PREMISES AND STATEMENT

On the Hamiltonian. The nuclei are clamped, and H(Q) is the nonrelativistic, spin-free electronic Hamiltonian at nuclear displacement Q, with nuclear repulsion included and no external field. At Q = 0 the N ≥ 3 nuclei lie on the z axis. There H commutes with the axial orbital angular momentum L_z, whose eigenvalues we write as Mħ, with Λ = |M|. We take a level of energy E₀ with Λ ≥ 1 and orbital degeneracy two, separated by a gap from all other states of the same spin. Since H commutes with spin, S and M_S can be fixed. The ten states of a ⁵Δ term then form five identical copies of one two-state problem.

On the phases. H is real, so complex conjugation K turns the state |+Λ⟩ into a state of the same energy with M = −Λ. The reflection σ in the xz plane does the same. The product σK therefore returns |+Λ⟩ times a phase factor, and because K is antilinear, a change of the phase of |+Λ⟩ removes that factor. We adopt

|−Λ⟩ = K|+Λ⟩ = σ|+Λ⟩.

The combinations |even⟩ = (|+Λ⟩ + |−Λ⟩)/√2 and |odd⟩ = (|+Λ⟩ − |−Λ⟩)/(i√2) are then real, and are named for their behaviour under σ.

On the bending coordinate. The transverse displacement of nucleus j is the complex number u_j = x_j + iy_j. A bending mode has u_j = c_j q, with fixed real c_j and q = ρ exp(iφ). Here ρ is the amplitude and φ is the azimuth of the plane of bending. For a Cl–Fe–Cl frame, q is the displacement of the midpoint of the chlorine nuclei relative to the iron nucleus.

On what is to be proved. No displacement splits the level in first order. Along a bending mode, the element W that takes |+Λ⟩ to |−Λ⟩ and the splitting δE are

W = γ ρ^(2Λ) exp(2iΛφ) + O(ρ^(2Λ+2)),   (1)

δE = 2|γ| ρ^(2Λ) + O(ρ^(2Λ+2)),   (2)

with a real constant γ. The first allowed splitting is thus quadratic for Π and quartic for Δ.

FIRST DERIVATION: REPRESENTATIONS AND INVARIANCE

On the meaning of a 2 × 2 matrix away from Q = 0. Let P(Q) project onto the two eigenstates that grow out of the level. Apply P(Q) to |+Λ⟩ and |−Λ⟩, and orthonormalise the results with the inverse square root of their overlap matrix, which is close to the unit matrix for small Q. The matrix H_eff(Q) of H(Q) in this basis has the two adiabatic energies as its eigenvalues, with the admixture of all other states included. We assume that it has a Taylor expansion in Q.

The construction singles out no direction. Any symmetry operation U of the linear frame therefore gives

H_eff(UQ) = U H_eff(Q) U†,   (3)

where U on the right acts as it does on |±Λ⟩. The operation K commutes with H(Q) and P(Q) and exchanges the two basis states, so the two diagonal elements have a common value D. With W the element in row −Λ and column +Λ, the energies are D ± |W|. A splitting requires W ≠ 0.

On why the square is the symmetric one. In the basis |even⟩, |odd⟩ the matrix is real and symmetric. By (3) its three independent elements transform like the symmetrised products of two basis functions, which span the symmetric square [Λ²].

In the group C∞v, let τ_m (m ≥ 1) be the two-dimensional representation with character 2 cos mα for a rotation by α and character 0 for a reflection. Thus τ₁ = Π, τ₂ = Δ, τ₃ = Φ and τ₄ = Γ. The character of a symmetric square is ½[χ(U)² + χ(U²)]. For a rotation this is

½[4 cos²Λα + 2 cos 2Λα] = 1 + 2 cos 2Λα.

For a reflection, whose square is the identity, it is ½[0 + 2] = 1. Hence

[Λ²] = Σ⁺ + τ_(2Λ).   (4)

The trace of the matrix is invariant, so D is the Σ⁺ part. The real and imaginary parts of W make up τ_(2Λ).

On what the nuclei can supply. Every operation of C∞v leaves every nucleus of the linear frame in place. Each nucleus contributes an axial displacement, of species Σ⁺, and a transverse pair, of species Π. The translations take away Σ⁺ + Π, and the two rotations of the frame take away another Π. The vibrations span

(N − 1)Σ⁺ + (N − 2)Π,   (5)

with character (N − 1) + 2(N − 2) cos α for a rotation and N − 1 for a reflection.

On the missing linear term. A term of W linear in Q would be a linear map from the vibrations to τ_(2Λ) that commutes with the group. By Schur's lemma such a map vanishes unless (5) contains τ_(2Λ). The multiplicity is the group average of the product of characters, in which rotations and reflections each have weight ½. The reflections contribute zero, which leaves

(1/4π) ∫ 2 cos 2Λα [(N − 1) + 2(N − 2) cos α] dα = 0,

with α running from 0 to 2π. The integral vanishes because the integer 2Λ is neither 0 nor 1. This proves the absence of a first-order splitting.

On the linear term that survives. Σ⁺ occurs in both (4) and (5), so D may be linear in a stretch. With a centre of inversion, the square of a g or a u level is g. For a Δg level of a symmetric Cl–Fe–Cl frame, [Δg²] = Σg⁺ + Γg, while the vibrations are Σg⁺ + Σu⁺ + Πu. The one species in common is the symmetric stretch. It shifts both states equally and keeps the frame linear, and its linear term is zero when the reference bond length makes D stationary.

On the first power that can split. The rotation U = exp(−iαL_z/ħ) carries q into q exp(iα) and multiplies |±Λ⟩ by exp(∓iΛα). Equation (3) becomes

W(q exp(iα)) = exp(2iΛα) W(q),   D(q exp(iα)) = D(q).

A monomial q^a (q*)^b acquires the factor exp(i(a − b)α). It can occur in W if a − b = 2Λ, and its degree is then 2Λ + 2b. It can occur in D if a = b. The reflection σ sends q to q* and exchanges the two states, so W(q*) = W(q)*, and the Taylor coefficients are real. Therefore

W = q^(2Λ) (γ + γ′ρ² + …),   D = E₀ + ½kρ² + …,   (6)

where k is the common bending force constant. With δE = 2|W|, this gives (1) and (2). At φ = 0 the eigenstates are even and odd under σ, and E_even − E_odd = 2W fixes the sign of γ.

On mixed terms. With several bending modes, a and b count the total powers of all the q and all the q*. Stretching coordinates are unchanged by the rotation and contribute nothing to a − b. Every term of W therefore contains at least 2Λ bending factors, and no combination of modes lowers the order.

SECOND DERIVATION: THE ATTRACTION OF THE NUCLEI, ORDER BY ORDER

On the potential. Give an electron the height z and the transverse position w = x + iy = r exp(iβ). Let v_j(s) be its potential energy at squared distance s from nucleus j. We take each nucleus, of charge Z_j e, as a Gaussian charge cloud of nonzero width d:

v_j(s) = −Z_j e² erf(√s/d)/(4πε₀√s).

The Fourier transform of this potential falls off as a Gaussian, so its Taylor series in the nuclear displacement converges uniformly in the electron position. Together with the gap, this makes the perturbation series converge for small displacements. The change in nuclear repulsion shifts both states equally and is dropped in this derivation.

A transverse displacement u_j of a nucleus at height z_j changes the squared distance from s_j = r² + (z − z_j)² to

s_j − u_j w* − u_j* w + |u_j|².   (7)

The perturbation V is the resulting change of v_j, summed over nuclei and electrons.

On the one integral that is needed. Write the azimuths of all electrons as a common angle β plus differences of azimuths. Then L_z = −iħ ∂/∂β, and a many-electron state with quantum number M is exp(iMβ) times a function of the remaining coordinates. Consider an operator that is a sum over electrons of terms f(r, z) exp(−inβ), each taken at that electron's position. Its matrix element from M to M′ contains the factor

∫ exp(i(M − n − M′)β) dβ,   (8)

taken from 0 to 2π. This equals 2π for M′ = M − n and zero otherwise. Such an operator lowers M by n, whatever the correlation among the electrons.

On first order. Allow axial displacements ζ_j as well. The linear part of the perturbation is

V₁ = −Σ v_j′(s_j) [u_j w* + u_j* w + 2(z − z_j)ζ_j],

where Σ runs over electrons and nuclei and the prime denotes d/ds. The three terms have n = 1, −1 and 0. Passing from +Λ to −Λ needs n = 2Λ ≥ 2, so the off-diagonal element is zero. The diagonal elements receive the n = 0 term, and they are equal because the two states are complex conjugates and have the same density. The first-order matrix is a multiple of the unit matrix, and the level does not split.

On the same fact stated as a force. By (8), the density of any superposition of the two states consists of an axially symmetric part and a part that varies as cos(2Λβ − β₀), with β₀ a constant. In the Hellmann–Feynman theorem, the transverse force on a nucleus on the axis weights this density with cos β or sin β. Both parts integrate to zero, so no choice of superposition pushes a nucleus off the axis.

On the higher terms of the potential. For a bending mode, expand

V = Σ q^a (q*)^b V_ab,

with the sum now over a + b ≥ 1. In (7), each factor q comes with a factor w* or is paired with q*, and each remaining q* comes with a factor w. The operator V_ab therefore has the angular dependence exp(−i(a − b)β) and lowers M by a − b. The pure powers of q have the coefficients

A_n = V_n0 = [(−1)^n/n!] Σ c_j^n v_j^(n)(s_j) (w*)^n,

where v_j^(n) is the nth derivative and the sum is again over electrons and nuclei.

On whether excited states offer a shorter path. Let P⊥ project onto all states outside the pair, and put G(E) = P⊥/(E − H(0)). Solving the Schrödinger equation for the component outside the pair and substituting it back leaves a 2 × 2 problem with the matrix of

E₀ + V + VGV + VGVGV + …   (9)

between the states |±Λ⟩. G conserves M. A product in (9) that carries q^a (q*)^b in total thus lowers M by a − b, however the powers are shared among its factors.

A diagonal element needs a = b, so E − E₀ = O(ρ²). The off-diagonal element needs a − b = 2Λ. Its lowest term has b = 0 and a = 2Λ, and is proportional to q^(2Λ) = ρ^(2Λ) exp(2iΛφ). Replacing G(E) by G = G(E₀) in this term makes a change of order ρ^(2Λ+2). We obtain the form (1), with γ the sum over all ordered ways of lowering M by 2Λ. For Π there are two ways:

γ = ⟨−1| A₂ + A₁GA₁ |+1⟩.   (10)

For Δ there are eight:

γ = ⟨−2| A₄ + A₁GA₃ + A₃GA₁ + A₂GA₂ + A₂GA₁GA₁ + A₁GA₂GA₁ + A₁GA₁GA₂ + A₁GA₁GA₁GA₁ |+2⟩.   (11)

The states, the A_n and G are all unchanged by σK, so γ is real. Linear coupling to other electronic states, through A₁, is allowed. It enters the splitting at the same order as the direct term A_(2Λ).

On the energy dependence of the matrix. For real E the operator (9) is real and Hermitian, so its diagonal elements in the two conjugate states have a common value D(E). The two energies solve E± = D(E±) ± |W(E±)|. Subtraction gives

δE = D(E₊) − D(E₋) + |W(E₊)| + |W(E₋)|.

The dependence of D on E starts with the term VGV, so dD/dE = O(ρ²), and D(E₊) − D(E₋) is δE times a quantity of order ρ². Hence δE [1 + O(ρ²)] = 2|γ|ρ^(2Λ) + O(ρ^(2Λ+2)), which is (2).

THE COEFFICIENT IN A MODEL OF FeCl₂

On the model. Take a high-spin d⁶ shell between two ligands at a fixed distance R. Each ligand raises the d orbital with no angular momentum about its bond by e_σ, raises the two with one unit by e_π, and leaves the other two unchanged. We assume e_σ = 0.5 eV and e_π = 0.15 eV, and the results below belong to this model.

For M_S = 2, five electrons of one spin fill the shell and a sixth occupies any one of the five orbitals. These five states belong to a single ⁵D term and have the same electron repulsion. The filled half shell adds the trace of the ligand matrix h, which is 2e_σ + 4e_π at every angle. Up to a constant, the quintet energies are therefore the eigenvalues of h. In the linear frame they are 0 for ⁵Δg, 2e_π for ⁵Πg and 2e_σ for ⁵Σg⁺.

On the bent frame. Put the metal at the origin and the ligands along (sin θ, 0, ±cos θ), so that φ = 0, and write t = sin θ = ρ/R. Keeping R fixed adds an axial displacement of order ρ², which by the count of mixed terms affects W first at order ρ^(2Λ+2).

For the upper ligand, substitute x = x′ cos θ + z′ sin θ and z = z′ cos θ − x′ sin θ into the d functions, with z′ along the bond. The amplitudes on the bond's σ orbital and on one of its π orbitals are:

z²: 1 − 3t²/2 on σ, and −√3 t cos θ on x′z′
x² − y²: √3 t²/2 on σ, and t cos θ on x′z′
xz: √3 t cos θ on σ, and 1 − 2t² on x′z′
xy: t on yz′
yz: cos θ on yz′

The d functions are even under inversion, so the lower ligand gives the same amplitudes with t replaced by −t. Each element of h is a sum of products of two amplitudes, weighted with e_σ or e_π, and terms odd in t cancel. With the labels 0 for z² and 1 for x² − y², the nonzero elements are

h₀₀ = 2e_σ(1 − 3t²/2)² + 6e_π t²(1 − t²)
h₁₁ = (3/2)e_σ t⁴ + 2e_π t²(1 − t²)
h₀₁ = h₁₀ = √3 t² [e_σ(1 − 3t²/2) − 2e_π(1 − t²)]
h_xy = 2e_π t²
h_xz = 6e_σ t²(1 − t²) + 2e_π(1 − 2t²)²
h_yz = 2e_π(1 − t²).

On the two splittings. The even and odd components of ⁵Πg are xz and yz, and

h_xz − h_yz = 6(e_σ − e_π)t² + O(t⁴).   (12)

The odd component of ⁵Δg has the energy h_xy. The even component is the lower root of the block formed by z² and x² − y²:

E_even = ½(h₀₀ + h₁₁) − √[¼(h₀₀ − h₁₁)² + h₀₁²] = h₁₁ − h₀₁²/(2e_σ) + O(t⁶).

Both components rise as 2e_π t², and this term cancels in their difference:

E_even − E_odd = [(3e_σ/2 − 2e_π) − 3(e_σ − 2e_π)²/(2e_σ)] t⁴ + O(t⁶) = (4e_π − 6e_π²/e_σ)t⁴ + O(t⁶).   (13)

The coefficient of t⁴ is 2γR⁴. Its first part, 0.450 eV, is the A₄ term of (11). Its second part, −0.120 eV, is the term A₂GA₂, which passes through ⁵Σg⁺. Their sum is 0.330 eV. The terms with A₁ or A₃ are absent because h has no odd powers of t.

The table gives the splittings from the eigenvalues of h, in meV, with the leading terms (13) and (12) in brackets.

t = 0.025:  Δ 1.290 × 10⁻⁴ (1.289 × 10⁻⁴);  Π 1.312 (1.312)
t = 0.05:  Δ 0.002066 (0.002063);  Π 5.239 (5.250)
t = 0.1:  Δ 0.03325 (0.03300);  Π 20.82 (21.00)
t = 0.2:  Δ 0.5444 (0.5280);  Π 81.12 (84.00)

Between the first two rows, the slope of ln δE against ln t is 4.002 for Δ and 1.998 for Π, to be compared with the limiting values 4 and 2.

How far can the frame bend before the leading powers cease to describe the splittings? The plot compares the splittings from the eigenvalues of h with the leading terms (12) and (13) on logarithmic axes, for e_σ = 0.5 eV and e_π = 0.15 eV. The curves follow straight lines of slope 2 for Π and 4 for Δ and leave them only slowly: at t = 0.2 the Π splitting lies 3.4 % below its leading term and the Δ splitting 3.1 % above its own, and both departures grow at larger t.

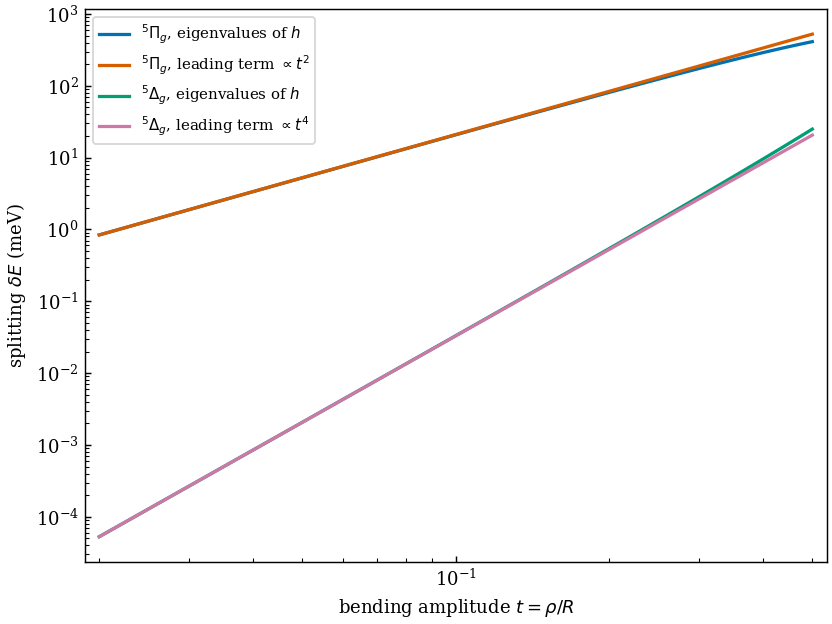

WHAT EACH ROUTE ASSUMES

On the shared premises. Both routes use clamped nuclei, a linear reference frame, a real spin-free Hamiltonian and an isolated orbital doublet. Reality makes the two diagonal elements equal. The gap makes the two-state problem well defined. The orbital quantum number Λ is an integer, so the required change 2Λ of M cannot equal the single unit that a linear displacement supplies.

On the first route. It assumes that H is invariant when electrons and nuclei are rotated or reflected together, and that H_eff is differentiable: once for the absence of linear coupling, and through order 2Λ + 2 for (6) with the stated remainder. It uses no form of the interaction, so it covers any Hamiltonian with these properties, including the ligand model. It gives no value for γ.

The result can fail on a threefold axis. If α is restricted to multiples of 2π/3, the condition for a pair that transforms like |±1⟩ relaxes to a − b = 2 modulo 3. This is met by a = 0 and b = 1, so a linear term W ∝ q* is allowed on a threefold axis.

On the second route. It assumes that the nuclei act on the electrons through a sum of local, spherically symmetric potentials, smooth enough to be expanded in the displacement. The Gaussian clouds provide this, and their width d does not enter the counting of powers. The route uses conservation of M in the linear frame and convergence of (9), and it needs no characters. Reflection enters to make γ real. In return for the more specific premises, it gives γ explicitly, in (10) and (11).

On what neither route fixes. Neither requires γ to be nonzero. The coefficient in (13) vanishes at e_π = 2e_σ/3, so 2Λ is the lowest order allowed, and the actual order can be higher.

Neither route fixes the sign of k. By (6), the two sheets of a Π level have bending curvatures k + 2|γ| and k − 2|γ| at ρ = 0, so the lower sheet is unstable to bending when 2|γ| > k, although its slope there is zero. For Λ ≥ 2 the splitting leaves the curvature unchanged, and both sheets have the value k. A ⁵Δg level with k > 0 therefore has a local minimum with respect to bending at the linear geometry on both sheets, whatever the value of γ.